Barrier error from the temperature exponent: the assumption of a sharp threshold

1. The apparent barrier

Let a contact carry, at fixed bias, a current of magnitude

I = A T^b exp(−Φ/kT),   (1)

where k is Boltzmann's constant, and A, b and the barrier Φ do not depend on the temperature T. Write β = 1/kT. An analysis that adopts the exponent a plots ln(I/T^a) against 1/T and converts the local slope into an apparent barrier,

Φ_app = −d ln(I/T^a)/dβ.   (2)

Equation (1) gives ln(I/T^a) = constant − (b − a) ln β − βΦ, so that

Φ_app = Φ + (b − a)kT.   (3)

For a two-dimensional contact with b = 3/2, the choice a = 2 therefore lowers the apparent barrier by kT/2, and the choice a = 3/2 returns Φ.

Both statements rest on the prefactor in (1) being a pure power of T. The derivation below obtains that power from a sharp threshold: every carrier with enough energy to pass over the barrier is transmitted, and every other carrier is reflected. We locate this assumption, replace it by a transmission that rises over a finite range of energy, and find the change in (3).

2. Where the threshold enters

The current flows along x, through a contact of width W along y. Energies are those of the injected carrier, measured from the Fermi level of the metal; for holes they are electron energies with the sign reversed. The model has four premises.

(i) The carriers in the sheet occupy a parabolic band of effective mass m and degeneracy g, both independent of T.

(ii) Their potential energy U(x) is independent of y and of T, and its maximum is Φ.

(iii) They cross the barrier without scattering. The transverse momentum p_y is then conserved, the energy separates as E = E_x + p_y²/2m, and the transmission probability D is a function of E_x.

(iv) The metal fills the states moving towards the barrier with the Boltzmann occupation exp(−βE). The bias is such that the states arriving from the channel side are empty.

It is convenient to measure the longitudinal energy from the barrier top, ε = E_x − Φ. With q the elementary charge and h Planck's constant, the Landauer formula for this model reads

I = (gqW/h²) ∫dp_y ∫dε D(ε) exp[−β(Φ + ε + p_y²/2m)].   (4)

Integrals without stated limits run over the whole real axis. The integral over p_y is Gaussian and equals (2πmkT)^(1/2), which leaves

I = (gqW/h²) (2πmkT)^(1/2) exp(−βΦ) ∫ D(ε) exp(−βε) dε.   (5)

The sharp threshold enters at this step. If D = 0 for ε < 0 and D = 1 for ε > 0, the remaining integral is kT, and the current is

I₀ = (gqW/h²) (2πm)^(1/2) (kT)^(3/2) exp(−βΦ).   (6)

This is (1) with b = 3/2. Of that exponent, 1/2 comes from the transverse motion and 1 from the step in D.

The same division appears in the slope. Differentiating (4) with respect to β brings down a factor −E, so −d ln I/dβ is the mean energy of the transmitted carriers. Let angle brackets denote an average weighted with the integrand of (4). The Gaussian gives ⟨p_y²/2m⟩ = kT/2, and (2) becomes

Φ_app = Φ + kT/2 + ⟨ε⟩ − akT.   (7)

Equation (7) holds for any temperature-independent D for which the integrals converge. The step gives ⟨ε⟩ = kT. The carriers then cross with a mean energy 3kT/2 above the barrier top, while an analysis with a = 2 subtracts 2kT; the difference is the error −kT/2. Dropping the sharp threshold changes one term of (7), namely ⟨ε⟩.

3. The first correction for a rounded threshold

Let D rise monotonically from 0 to 1. Its derivative w(ε) = dD/dε is then a normalised distribution, which for the step is concentrated at ε = 0. Suppose that w falls off at least exponentially on both sides, and that on the low-energy side its rate of decay exceeds β. In an integration by parts the boundary terms vanish, and

∫ D(ε) exp(−βε) dε = kT ∫ w(ε) exp(−βε) dε.

The current is thus the sharp-threshold current times a factor κ:

I = κI₀,   κ = ∫ w(ε) exp(−βε) dε.   (8)

Inserting (8) in (2) adds one term to the result (3):

Φ_app = Φ + (3/2 − a)kT + δ,   δ = −d ln κ/dβ.   (9)

Let μ be the mean of w and σ² its variance. Expansion of the exponential in (8) gives κ = 1 − βμ + β²(σ² + μ²)/2 + …, and on taking the logarithm the terms in μ² cancel:

ln κ = −βμ + β²σ²/2 + O(β³).

Hence δ = μ − σ²/kT + O(β²). The mean μ displaces the threshold by a fixed energy and is equivalent to a change of Φ in (1). The variance is the first quantity that changes the form of (1). For a threshold rounded symmetrically about the barrier top, w(−ε) = w(ε), the mean vanishes along with all odd orders of ln κ, and the first correction is

δ₁ = −σ²/kT.   (10)

For such a threshold the sign of δ can be found without the expansion. Symmetry turns (8) into κ = ∫ w cosh(βε) dε, so that κ > 1 and dκ/dβ = ∫ w ε sinh(βε) dε > 0 whenever w has a nonzero width. Symmetric rounding therefore raises the current and lowers the apparent barrier. It adds as much transmission below the top as it removes above, and the states below the top have the larger occupation.

The two errors in (9) depend differently on temperature. The exponent error is proportional to T, whereas δ₁ is proportional to 1/T. No constant choice of a can cancel δ₁ over an interval of temperatures.

4. A parabolic barrier top

To obtain σ from a potential, take

U(x) = Φ − mω²x²/2 = Φ(1 − x²/ℓ²).

Here ℓ is the distance from the top at which the parabola reaches the Fermi level of the metal. The two forms agree if

ħω = (ħ/ℓ)(2Φ/m)^(1/2),   (11)

with ħ = h/2π. For an inverted parabola extending over the whole x axis, the transmission probability is given by Kemble's formula,

D(ε) = 1/[1 + exp(−2πε/ħω)].   (12)

It includes tunnelling below the top and reflection above it. Since D(−ε) = 1 − D(ε), the distribution w is symmetric.

Define the dimensionless parameter

θ = ħω/(2kT).

In (8), change the variable to t = D(ε), so that dt = w dε. Equation (12) gives exp(−2πε/ħω) = (1 − t)/t, and therefore exp(−βε) = [(1 − t)/t]^s with s = θ/π. The integral becomes Euler's beta integral, which the reflection formula of the gamma function reduces to

κ = ∫₀¹ t^(−s) (1 − t)^s dt = Γ(1 − s)Γ(1 + s) = θ/sin θ.   (13)

The integral converges at t = 0 for s < 1, that is, for θ < π or kT > ħω/2π. Because θ is proportional to β, we have dθ/dβ = kTθ, and (9) gives

δ = −kT(1 − θ cot θ) = −kT(θ²/3 + θ⁴/45 + …).   (14)

The leading term of (14) is the first correction,

δ₁ = −(ħω)²/(12kT) = −ħ²Φ/(6mℓ²kT).   (15)

Comparison with (10) shows that σ² = (ħω)²/12. The second term of the series is θ²/15 times the first, and the ratio of δ₁ to the exponent error −kT/2 is 2θ²/3.

Collecting the terms of (9) gives

Φ_app = Φ + (1/2 + θ cot θ − a)kT.   (16)

This holds under premises (i) to (iv), for the parabolic profile and for θ < π. Comparison with (7) shows that the mean longitudinal energy has fallen from kT to ⟨ε⟩ = kTθ cot θ. Equation (16) has the form of (3) with b replaced by the temperature-dependent exponent

b_loc = 1/2 + θ cot θ,   (17)

which returns to 3/2 as θ → 0.

5. Size of the correction for a model of Pd on WSe₂

Represent a Pd contact on WSe₂ by this model, with a given barrier Φ = 250 meV at T = 350 K, where kT = 30.16 meV. With a sharp threshold, the choice a = 2 gives Φ_app = 234.9 meV. The exponent error has the magnitude 15.1 meV, or 6.0 % of the barrier.

The rounding needs two further parameters, for which we assume an effective mass m of 0.4 free-electron masses and a half-width ℓ = 10 nm. The results that depend on them belong to the model and are not properties of Pd or WSe₂.

Equation (11) gives ħω = 30.9 meV, so that σ = 8.91 meV and θ = 0.512. The condition θ < π requires T > 57 K and is satisfied. By (13), the current exceeds the sharp-threshold value by 4.5 %. The first correction (15) is δ₁ = -2.63 meV, and the closed form (14) gives δ = -2.68 meV. The rounding thus adds 18 % to the exponent error.

The local exponent (17) is b_loc = 1.41. An analysis with a = 2 now returns 232.2 meV. An analysis with a = 3/2 removes the larger of the two errors and returns 247.3 meV, which is still below Φ by |δ|.

By (15), δ₁ is proportional to 1/(mℓ²), so halving ℓ multiplies it by four. The table gives the results for several assumed half-widths at the same m, Φ and T.

ℓ (nm) | θ | δ₁ (meV) | δ (meV) | Φ_app for a = 2 (meV)
20 | 0.256 | -0.66 | -0.66 | 234.3
10 | 0.512 | -2.63 | -2.68 | 232.2
5 | 1.02 | -10.53 | -11.34 | 223.6
4 | 1.28 | -16.45 | -18.58 | 216.3

The rounding correction equals the exponent error when 1 − θ cot θ = 1/2, that is, when tan θ = 2θ. The root is θ = 1.17, which corresponds to ħω = 70.3 meV and ℓ = 4.39 nm. The function 1 − θ cot θ increases throughout 0 < θ < π, since its derivative is (θ − sin θ cos θ)/sin²θ. Within that range, the exponent error is the larger of the two for wider barriers, and the rounding correction is the larger for narrower ones.

6. Consistency with the Boltzmann occupation

The transmission (12) admits carriers at energies down to and below the Fermi level, so its effect has to be separated from that of premise (iv). At every energy the Fermi function 1/[1 + exp(βE)] lies between exp(−βE) − exp(−2βE) and exp(−βE). The term exp(−2βE) produces the integral (4) with β doubled, which converges for θ < π/2. The current with Fermi occupation therefore lies between (1 − r)I and I, where (6) and (13) give

r = I(2β)/I(β) = 2^(−3/2) exp(−βΦ)/cos θ.   (18)

For ℓ = 10 nm, r = 1.0 × 10⁻⁴, and for the narrowest barrier of the table r = 3.1 × 10⁻⁴. Keeping the factor 1 − r in (2) shifts the apparent barrier, to first order in r, by

dr/dβ = −r[Φ − (ħω/2) tan θ].

For ℓ = 10 nm this is −0.025 meV, or 0.92 % of the rounding correction δ.

7. Consequence for a fitted exponent

With a sharp threshold, (3) shows that the slope is independent of temperature if a = b. The exponent could then be found by adjusting a until the plot is straight. With the rounded threshold, differentiation of (16) gives the curvature

d² ln(I/T^a)/dβ² = −dΦ_app/dβ = (kT)²(1/2 + κ² − a).   (19)

The plot is locally straight for a = 1/2 + κ², which lies above 3/2 because κ > 1. The exponent that would return Φ is b_loc, which lies below 3/2. Straightening the plot therefore moves a in the wrong direction. Inserting a = 1/2 + κ² in (16), and using κ² = 1 + θ²/3 + O(θ⁴), gives

Φ_app − Φ = −kT(κ² − θ cot θ) = 2δ₁ + O(θ⁴kT).   (20)

To leading order, the fitted exponent doubles the error left by the fixed choice a = 3/2. In the model contact with ℓ = 10 nm, the plot is straight at 350 K for a = 1.59, and its slope gives 244.5 meV. This is 5.45 meV below the barrier, compared with 2.68 meV for a = 3/2.

Inserting each choice of a in (16) gives the apparent barriers plotted against temperature for Φ = 250 meV, ℓ = 10 nm and m = 0.4 free-electron masses, together with the sharp-threshold result (3). With the rounded threshold all three choices fall below Φ, and the exponent fitted at each temperature leaves about twice the error of a = 3/2. These two errors shrink as T rises, whereas the error for a = 2 grows and approaches the sharp-threshold value −kT/2.

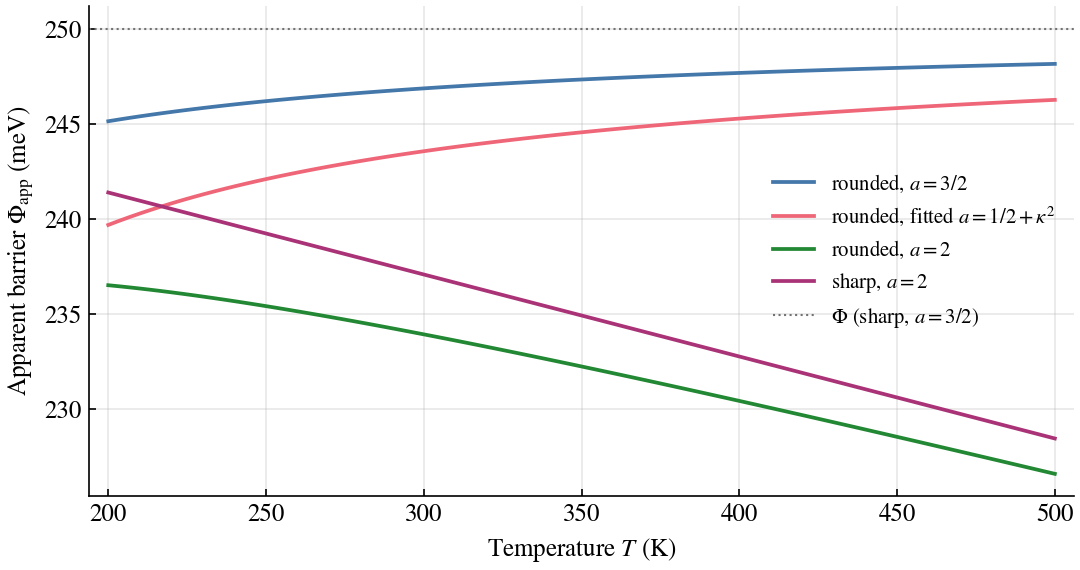

